\section*{Neutralisation front of acid leaking from a first resist pattern}

\subsection*{Statement}

A second resist fills the space beside a first resist pattern whose plane wall lies at $x=0$. During the bake the wall supplies acid to the second resist, which occupies $x>0$ and contains a base quencher. Let $A$ be the acid concentration at the wall and $Q$ the initial quencher concentration, both as numbers per volume. Let $D$ be the diffusion coefficient of the acid and $t$ the time since the start of the bake. The acid advances behind a sharp front at $x=s(t)$, and for $Q\gg A$ the position of this front is
\begin{equation}
s(t)\simeq L(t)=\sqrt{\frac{2DAt}{Q}} .
\label{eq:L}
\end{equation}
The sign $\simeq$ means that $s/L\to 1$ as $A/Q\to 0$. For every positive ratio $A/Q$ the front obeys
\begin{equation}
\frac{L}{\sqrt{1+A/Q}}\le s\le L .
\label{eq:bounds}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item Transport is one-dimensional, and the second resist extends beyond the front throughout the bake.
\item The wall concentration $A$ and the coefficient $D$ are constant in time, and $D$ is uniform in the second resist.
\item The second resist initially holds no acid, and no acid is generated in it.
\item The quencher is immobile and initially uniform.
\item One acid neutralises one quencher, irreversibly and instantaneously. There is no other loss of acid.
\item The acid concentration $a(x,t)$ is continuous across the front for $t>0$ and lies between its boundary values, $0\le a\le A$.
\end{enumerate}

By premise 5, acid and quencher cannot coexist. The region $0<x<s$ therefore contains acid and no quencher, while the region $x>s$ contains quencher at concentration $Q$ and no acid. This is the meaning of a sharp front.

\subsection*{Proof}

\paragraph{Step 1: equations behind the front.}
The acid flux is $J=-D\,\partial a/\partial x$. Behind the front there is nothing left to neutralise, so conservation of acid gives
\begin{equation}
\frac{\partial a}{\partial t}=D\frac{\partial^2 a}{\partial x^2},\qquad 0<x<s(t).
\label{eq:diff}
\end{equation}
The wall condition, continuity at the front and the initial state give
\begin{equation}
a(0,t)=A,\qquad a(s,t)=0,\qquad s(0)=0 .
\label{eq:bc}
\end{equation}

\paragraph{Step 2: speed of the front.}
Neutralisation removes acid and quencher in equal numbers, so it leaves their difference unchanged. Take a fixed slab $x_1<x<x_2$ that contains the front. No acid crosses $x_2$, and the quencher does not move. Hence
\begin{equation}
\frac{d}{dt}\left[\int_{x_1}^{s}a\,dx-Q(x_2-s)\right]=J(x_1,t).
\end{equation}
Differentiating the integral with its moving limit turns the left side into
\begin{equation}
a(s,t)\frac{ds}{dt}+\int_{x_1}^{s}\frac{\partial a}{\partial t}\,dx+Q\frac{ds}{dt}
=J(x_1,t)-J(s^-,t)+Q\frac{ds}{dt},
\end{equation}
because $a(s,t)=0$ and $\partial a/\partial t=-\partial J/\partial x$. Here $s^-$ denotes the limit from behind the front. Comparison of the two expressions gives
\begin{equation}
Q\frac{ds}{dt}=-D\left.\frac{\partial a}{\partial x}\right|_{x=s^-}.
\label{eq:stefan}
\end{equation}
The acid arriving at the front is thus consumed by the quencher over which the front passes.

\paragraph{Step 3: first moment of the acid.}
Define
\begin{equation}
M(t)=\int_0^{s}x\,a\,dx .
\end{equation}
The moving limit contributes nothing to its derivative, since $a(s,t)=0$. With (\ref{eq:diff}) and one integration by parts,
\begin{equation}
\frac{dM}{dt}=D\int_0^s x\frac{\partial^2a}{\partial x^2}\,dx
=Ds\left.\frac{\partial a}{\partial x}\right|_{s^-}-D\int_0^s\frac{\partial a}{\partial x}\,dx .
\end{equation}
The last integral equals $a(s,t)-a(0,t)=-A$. Inserting (\ref{eq:stefan}) gives
\begin{equation}
\frac{dM}{dt}=-Qs\frac{ds}{dt}+DA .
\end{equation}
Since $0\le M\le As^2/2$, the moment vanishes as $t\to0$. Integration from the start of the bake yields
\begin{equation}
\frac{Qs^2}{2}+M=DAt .
\label{eq:moment}
\end{equation}

\paragraph{Step 4: bounds and limit.}
Multiply (\ref{eq:moment}) by $2/Q$ and use the definition of $L$:
\begin{equation}
s^2+\frac{2M}{Q}=L^2 .
\label{eq:sL}
\end{equation}
The bounds $0\le M\le As^2/2$ then give
\begin{equation}
s^2\le L^2\le s^2\left(1+\frac{A}{Q}\right),
\end{equation}
which is (\ref{eq:bounds}). As $A/Q\to0$, both bounds on $s/L$ tend to 1. This proves (\ref{eq:L}).

\paragraph{Step 5: an explicit solution.}
It remains to show that a solution with the stated properties exists. Set
\begin{equation}
a=A f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad s=2\lambda\sqrt{Dt},
\label{eq:sim}
\end{equation}
with a constant $\lambda>0$. Then $\partial a/\partial t=-A\eta f'/(2t)$ and $D\,\partial^2a/\partial x^2=Af''/(4t)$, so (\ref{eq:diff}) becomes
\begin{equation}
f''+2\eta f'=0 .
\end{equation}
Hence $f'$ is proportional to $e^{-\eta^2}$. The conditions $f(0)=1$ and $f(\lambda)=0$ fix
\begin{equation}
f(\eta)=1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda},
\label{eq:profile}
\end{equation}
which falls from 1 to 0 between wall and front, as premise 6 requires. The two sides of (\ref{eq:stefan}) are now
\begin{equation}
Q\lambda\sqrt{\frac{D}{t}}
=\frac{A\,e^{-\lambda^2}}{\operatorname{erf}\lambda}\sqrt{\frac{D}{\pi t}},
\end{equation}
so that
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{A}{Q}.
\label{eq:lambda}
\end{equation}
For $\lambda>0$ the left side is a product of positive increasing factors. It rises continuously from 0 without limit, so each positive $A/Q$ determines one $\lambda$. For small $\lambda$ the left side tends to $2\lambda^2$ in ratio. This gives $\lambda^2\simeq A/(2Q)$ and, through (\ref{eq:sim}), again $s\simeq L$.

\paragraph{Step 6: a narrower interval.}
Differentiating the profile (\ref{eq:profile}) twice gives
\begin{equation}
\frac{\partial^2a}{\partial x^2}
=\frac{A\,x\,e^{-x^2/(4Dt)}}{2\sqrt{\pi}\,(Dt)^{3/2}\operatorname{erf}\lambda}>0
\qquad (0<x<s).
\end{equation}
The profile is convex and therefore lies below the straight line joining its end points, $a\le A(1-x/s)$. Consequently
\begin{equation}
M\le A\int_0^s x\left(1-\frac{x}{s}\right)dx=\frac{As^2}{6},
\end{equation}
and (\ref{eq:sL}) gives for this solution
\begin{equation}
\frac{L}{\sqrt{1+A/(3Q)}}\le s\le L .
\label{eq:narrow}
\end{equation}

\subsection*{Consequences}

At fixed $D$, $A$ and $Q$, equation (\ref{eq:L}) makes $L$ proportional to $\sqrt t$: a bake four times as long doubles $L$. Doubling the quencher concentration divides $L$ by $\sqrt2$.

The upper bound $s\le L$ also supplies a sufficient quencher loading. If the front must stay within a distance $\ell$ of the wall during a bake of duration $t$, it is enough that
\begin{equation}
Q\ge\frac{2DAt}{\ell^2}.
\end{equation}
This condition does not require $Q\gg A$, since the upper bound holds for every positive $A/Q$.

\subsection*{Numerical illustration}

Consider a model ArF methacrylate second resist baked for 60~s at 100~$^\circ$C. The assumed parameters are a wall acid concentration $A=$ 0.004~nm$^{-3}$, a quencher concentration $Q=$ 0.04~nm$^{-3}$ and an acid diffusion coefficient $D=$ 10~nm$^2$/s at the bake temperature. The concentration ratio is $A/Q=$ 0.10, and (\ref{eq:L}) gives
\begin{equation}
L=\sqrt{\frac{2DAt}{Q}}=\text{10.95 nm}.
\end{equation}
For comparison, the numerical root of (\ref{eq:lambda}) is $\lambda=$ 0.2200, which places the front at $s=2\lambda\sqrt{Dt}=$ 10.78~nm. The lower bound in (\ref{eq:narrow}) is 10.78~nm, so $s$ lies between this bound and $L$. In this model the formula for $L$ overestimates the front position by 1.6\,\%. At the end of the bake, acid is present in the second resist up to the distance $s$ from the first pattern, and the quencher beyond it is intact.

The plot below shows $s/L$ from the numerical root of (\ref{eq:lambda}) against $A/Q$, together with the bounds (\ref{eq:bounds}) and (\ref{eq:narrow}); these ratios do not depend on $D$ or $t$. The front approaches $L$ for small $A/Q$ and falls increasingly short of it as the ratio grows. The lower bound in (\ref{eq:narrow}) stays much closer to the exact position than that in (\ref{eq:bounds}), and at the ratio of the model resist it can hardly be told from the exact curve.

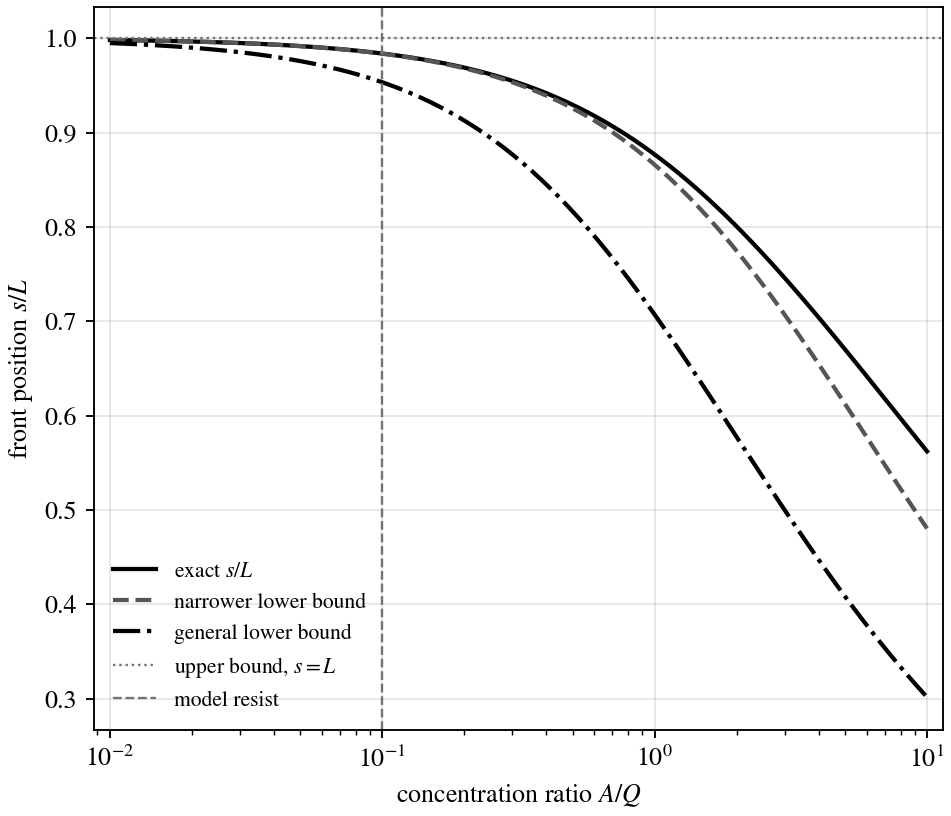

